# How many particles reach a wafer from a still bath in one hour?

## Question

A silica-coated wafer lies face up and forms the floor of a closed cell. Above it stands a still layer of isopropanol of depth $H$ = 0.1 mm, at $T$ = 300 K. The liquid starts with a uniform concentration $c$ = 10⁶ cm⁻³ of alumina spheres of diameter $2a$ = 500 nm. As a model I assume a particle density $\rho_p$ = 4000 kg/m³, a liquid density $\rho_l$ = 800 kg/m³ and a viscosity $\eta$ = 0.002 Pa s, with $g$ = 9.81 m/s². I also assume that the wafer keeps every particle that touches it and that the lid and side walls keep none.

For diffusion coefficient $D$ and settling speed $v$, I have this expression for the flux onto a perfectly collecting horizontal surface:

$$J(t)=c\left\{\sqrt{\frac{D}{\pi t}}\,e^{-v^2t/4D}+\frac v2\left[1+\operatorname{erf}\frac{v\sqrt t}{2\sqrt D}\right]\right\}.$$

Can I integrate it over $t$ = 3600 s to get the number of particles per unit area? The layer is much deeper than the depleted zone next to the wafer, so I do not see why its depth should matter.

## Answer

No. In your model that integral overestimates the deposit by a factor of 7.87. Below I first follow your route, which is wrong, then locate the fault and solve the problem with the lid in place. All numbers belong to the model with your assumed parameters.

### Premises and notation

The particles are dilute, do not interact and have no inertia. They feel Stokes drag with no wall correction, so $D$ and $v$ are constants. Captured particles neither leave nor block later arrivals. The height $z$ of a particle's centre is measured upward from the position of contact with the wafer, and $H$ is taken as the range of heights open to the centres.

The Stokes–Einstein relation and the balance of drag against buoyant weight give

$$D=\frac{k_BT}{6\pi\eta a},\qquad v=\frac{2(\rho_p-\rho_l)ga^2}{9\eta}.\tag{1}$$

Here $D$ = 4.39 × 10⁻¹³ m²/s and $v$ = 218 nm/s. They define a length $\ell=D/v$ = 2.02 µm and a time $\tau=4D/v^2$ = 37.0 s.

Let $n(z,t)$ be the concentration and count the flux $j$ as positive **downward**. In a liquid at rest, conservation of particles reads

$$\frac{\partial n}{\partial t}=\frac{\partial j}{\partial z},\qquad j=D\frac{\partial n}{\partial z}+vn.\tag{2}$$

The initial state and the perfect collector require

$$n(z,0)=c,\qquad n(0,t)=0.\tag{3}$$

The flux onto the wafer is $J(t)=j(0,t)$, and the deposit per unit area is $N(t)=\int_0^tJ\,dt'$.

### The wrong attempt

**This attempt contains a false step, and its final number is wrong.**

**Step 1.** The steady solution of (2) that vanishes at the wafer and tends to $c$ far above it is $c\,(1-e^{-z/\ell})$. The zone depleted by the wafer thus has thickness $\ell$, and the layer is deeper than that by the factor $H/\ell$ = 49.6.

**Step 2.** "The depleted zone does not reach the lid. So, for the whole hour, the bath can be treated as a half-space with

$$n\to c\quad\text{as}\quad z\to\infty\tag{W}$$

in place of the lid."

**Step 3.** With the subscript $\infty$ marking the half-space, the solution of (2), (3) and (W) is

$$n_\infty=c\left[1-\tfrac12\operatorname{erfc}A-\tfrac12e^{-z/\ell}\operatorname{erfc}B\right],\qquad A=\frac{z+vt}{2\sqrt{Dt}},\quad B=\frac{z-vt}{2\sqrt{Dt}}.\tag{4}$$

Each term in the bracket solves (2). For $z>0$ the last two vanish as $t\to0$, and they also vanish as $z\to\infty$. At $z=0$ we have $B=-A$, and $\operatorname{erfc}A+\operatorname{erfc}(-A)=2$ makes the bracket zero.

Insert (4) into the flux and use $A^2-B^2=z/\ell$. The terms containing $\operatorname{erfc}B$ cancel, leaving

$$j_\infty(z,t)=c\left[\sqrt{\frac{D}{\pi t}}\,e^{-A^2}+\frac v2\,(1+\operatorname{erf}A)\right].\tag{5}$$

At $z=0$ this is your formula. In terms of $w=\sqrt{t/\tau}$,

$$\frac{J_\infty}{cv}=\frac{e^{-w^2}}{2\sqrt\pi\,w}+\frac{1+\operatorname{erf}w}{2}.\tag{6}$$

For $t\ll\tau$ the flux is diffusive, $J_\infty\simeq c\sqrt{D/\pi t}$, and for $t\gg\tau$ it tends to $cv$. The two asymptotes meet at $t=\tau/4\pi$ = 2.94 s. By $t=\tau$ the crossover is nearly complete, with $J_\infty/cv$ = 1.025.

**Step 4.** Integrate (6), using $dt=2\tau w\,dw$ and $v\tau=4\ell$:

$$N_\infty=c\ell\left[2w^2(1+\operatorname{erf}w)+\operatorname{erf}w+\frac{2w}{\sqrt\pi}e^{-w^2}\right].\tag{7}$$

For $t\gg\tau$ this becomes $N_\infty\simeq c\,(vt+\ell)$. After one hour $vt$ = 785 µm, and the deposit comes out as

> **Wrong result:** $N_\infty$ = 7.87 × 10⁴ cm⁻².

### The symptom

Count the particles that were there to begin with. The column of liquid above unit area of wafer held $cH$ = 10000 cm⁻². The attempt has deposited 7.87 times the contents of the bath.

To make this a general test, let $M(t)=\int_0^Hn\,dz$ be the number still suspended per unit area. Integrating (2) over the depth gives

$$\frac{dM}{dt}=j(H,t)-J(t).\tag{8}$$

No particle crosses the lid, so $j(H,t)=0$. Since $M$ cannot be negative,

$$N+M=cH,\qquad N\le cH.\tag{9}$$

The half-space formula breaks this bound for any finite depth if one waits long enough. Indeed,

$$\operatorname{erfc}w=\frac2{\sqrt\pi}\int_w^\infty e^{-y^2}dy<\frac2{\sqrt\pi}\int_w^\infty\frac yw\,e^{-y^2}dy=\frac{e^{-w^2}}{\sqrt\pi\,w},$$

so (6) gives $J_\infty>cv$ at every time, and hence $N_\infty>cvt$. In your cell, (7) passes $cH$ at $t$ = 449 s.

### The faulty line

The fault is **Step 2**, the use of (W) for the whole hour. Equations (4) to (7) solve the half-space problem correctly, but your cell is a different problem.

Step 2 asks whether the disturbance made by the wafer reaches the lid. It overlooks the disturbance made by the lid, which travels to the wafer. A uniform suspension carries the downward flux $cv$, whereas the lid requires zero flux. The initial state therefore conflicts with the lid condition from the first instant: particles sink away from the lid and nothing replaces them.

With diffusion switched off, (2) becomes $\partial n/\partial t=v\,\partial n/\partial z$. Its solution is $n=c$ below the height $H-vt$ and $n=0$ above it. This clearing front reaches the wafer at

$$t_H=\frac Hv,$$

which is 459 s here. A large ratio $H/\ell$ makes $t_H/\tau=H/4\ell$ large, in your case 12.4, and so leaves room for a plateau at $J\simeq cv$. It places no limit on $t/t_H$, which reaches 7.85 after one hour.

Equation (8) shows where the surplus came from. Integrating (5) at $z=H$ over the hour gives 78480 particles per cm² that have entered through the plane where the lid should be. Because of this supply, (4) still has 98.0 % of the initial number suspended below that plane at the end of the hour.

### The mended derivation

Keep (2) and (3), and replace (W) by the condition of zero flux at the lid:

$$D\frac{\partial n}{\partial z}+vn=0\quad\text{at}\quad z=H.\tag{10}$$

Introduce

$$\xi=\frac zH,\qquad\theta=\frac{Dt}{H^2},\qquad P=\frac{vH}{2D},$$

so that (2) becomes $\partial_\theta n=\partial_\xi^2n+2P\,\partial_\xi n$. The substitution $n=c\,e^{-P\xi-P^2\theta}\,u(\xi,\theta)$ removes the drift term and gives

$$\partial_\theta u=\partial_\xi^2u,\qquad u(0,\theta)=0,\qquad(\partial_\xi u+Pu)_{\xi=1}=0,\qquad u(\xi,0)=e^{P\xi}.$$

This is a regular Sturm–Liouville problem, so its modes are orthogonal and complete. The modes that vanish at the wafer are $\sin(x_m\xi)\,e^{-x_m^2\theta}$, and the lid condition selects the positive roots of

$$x_m\cos x_m+P\sin x_m=0.\tag{11}$$

There is one root in each interval $(m-\tfrac12)\pi<x_m<m\pi$, with $m=1,2,\dots$ For $P>0$, neither a linear function nor a hyperbolic sine satisfies the lid condition, so there are no further modes.

Expanding the initial state takes two integrals, each simplified with (11):

$$\int_0^1e^{P\xi}\sin(x_m\xi)\,d\xi=\frac{x_m+e^P(P\sin x_m-x_m\cos x_m)}{x_m^2+P^2}=\frac{x_m+2Pe^P\sin x_m}{x_m^2+P^2},$$

$$\int_0^1\sin^2(x_m\xi)\,d\xi=\frac12-\frac{\sin2x_m}{4x_m}=\frac{x_m^2+P^2+P}{2(x_m^2+P^2)}.$$

Their ratio is the expansion coefficient $b_m$, and the concentration is

$$n=c\,e^{-P\xi}\sum_{m=1}^\infty b_m\sin(x_m\xi)\,e^{-(x_m^2+P^2)\theta},\qquad b_m=\frac{2\,(x_m+2Pe^P\sin x_m)}{x_m^2+P^2+P}.\tag{12}$$

At the wafer $n=0$, so the flux is $D\,\partial n/\partial z$. With $D/H=v/2P$,

$$\frac{J}{cv}=\frac1{2P}\sum_{m=1}^\infty b_mx_m\,e^{-(x_m^2+P^2)\theta}.\tag{13}$$

For the suspended number, (11) gives $\int_0^1e^{-P\xi}\sin(x_m\xi)\,d\xi=x_m/(x_m^2+P^2)$. The balance (9) then yields the deposit:

$$\boxed{\;N=cH\,(1-S),\qquad S=\frac{M}{cH}=\sum_{m=1}^\infty\frac{b_mx_m}{x_m^2+P^2}\,e^{-(x_m^2+P^2)\theta}\;}\tag{14}$$

Differentiating (14) with respect to time returns (13). Every term of $S$ decays, so $N\to cH$ and $J\to0$: in a closed bath the plateau at $cv$ comes to an end.

For your cell $P$ = 24.8 and $x_1$ = 3.02. The slowest mode decays with the time constant $H^2/[D(x_1^2+P^2)]$ = 36.4 s.

### The size of the error

The table compares the half-space results (6) and (7) with the closed-cell results (13) and (14), summed over the first twenty modes.

| $t$ (s) | $t/t_H$ | $J_\infty/cv$ | $J/cv$ | $N_\infty/cH$ | $N/cH$ |
|---|---|---|---|---|---|
| 240 | 0.52 | 1.000 | 0.999 | 0.543 | 0.543 |
| 360 | 0.78 | 1.000 | 0.846 | 0.805 | 0.794 |
| 480 | 1.05 | 1.000 | 0.333 | 1.067 | 0.949 |
| 600 | 1.31 | 1.000 | 0.060 | 1.328 | 0.993 |
| 3600 | 7.85 | 1.000 | 0 | 7.868 | 1.000 |

At 240 s, about half of $t_H$, the half-space deposit is too high by just 0.0043 %, so your formula serves well at that time. At 360 s the flux is already down to 0.85 of $cv$, although $t<t_H$, because diffusion spreads the clearing front. At 480 s, just after $t_H$, the half-space deposit is too high by 12 % and the half-space flux by a factor of 3.0.

The half-space deposit (7) and the closed-cell deposit (14) are compared in the figure as functions of time, both in units of $cH$, for your depth $H$ = 0.1 mm and $P$ = 24.8. They run together until shortly before the clearing front arrives at $t_H$ = 459 s. The closed-cell deposit then levels off at the whole content of the bath, while the half-space deposit crosses this bound and keeps growing linearly.

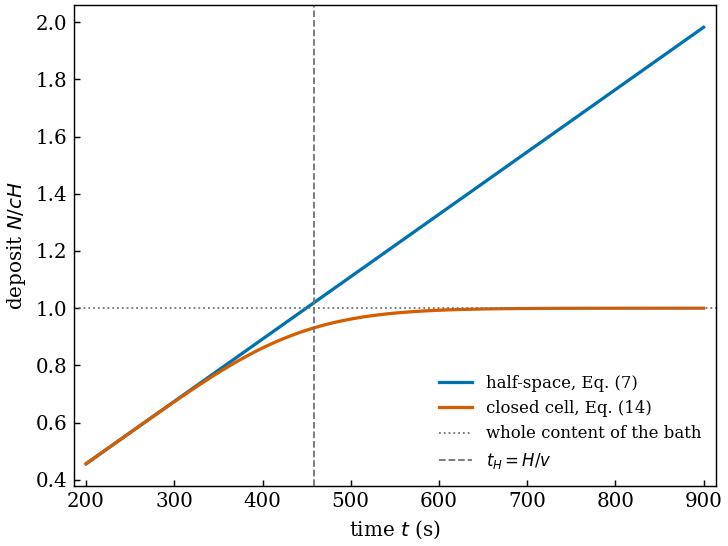

After one hour the suspended fraction is $S$ = 6.4 × 10⁻³⁷, and the deposit is

> **Correct result:** $N$ = 10000 cm⁻², the whole initial content of the layer.

The wrong result, 7.87 × 10⁴ cm⁻², is too large by a factor of **7.87**. Once the bath has emptied and $t\gg\tau$, this factor is $(vt+\ell)/H$ and grows linearly with the waiting time. For any depth and any time, $N_\infty>cvt$ and $N\le cH$ together give

$$\frac{N_\infty}{N}>\frac{vt}{H}=\frac{t}{t_H}.\tag{15}$$

Stirring would not rescue the wrong number. A flow adds an advective flux to (2), so both (7) and (14), which were derived for liquid at rest, lose their premise. The flow carries no particles through the walls of a closed cell, however, so (9) and (15) still hold with $N$ and $M$ averaged over the wafer. Still or stirred, this bath cannot deposit more than $cH$ = 10000 particles per cm² on average.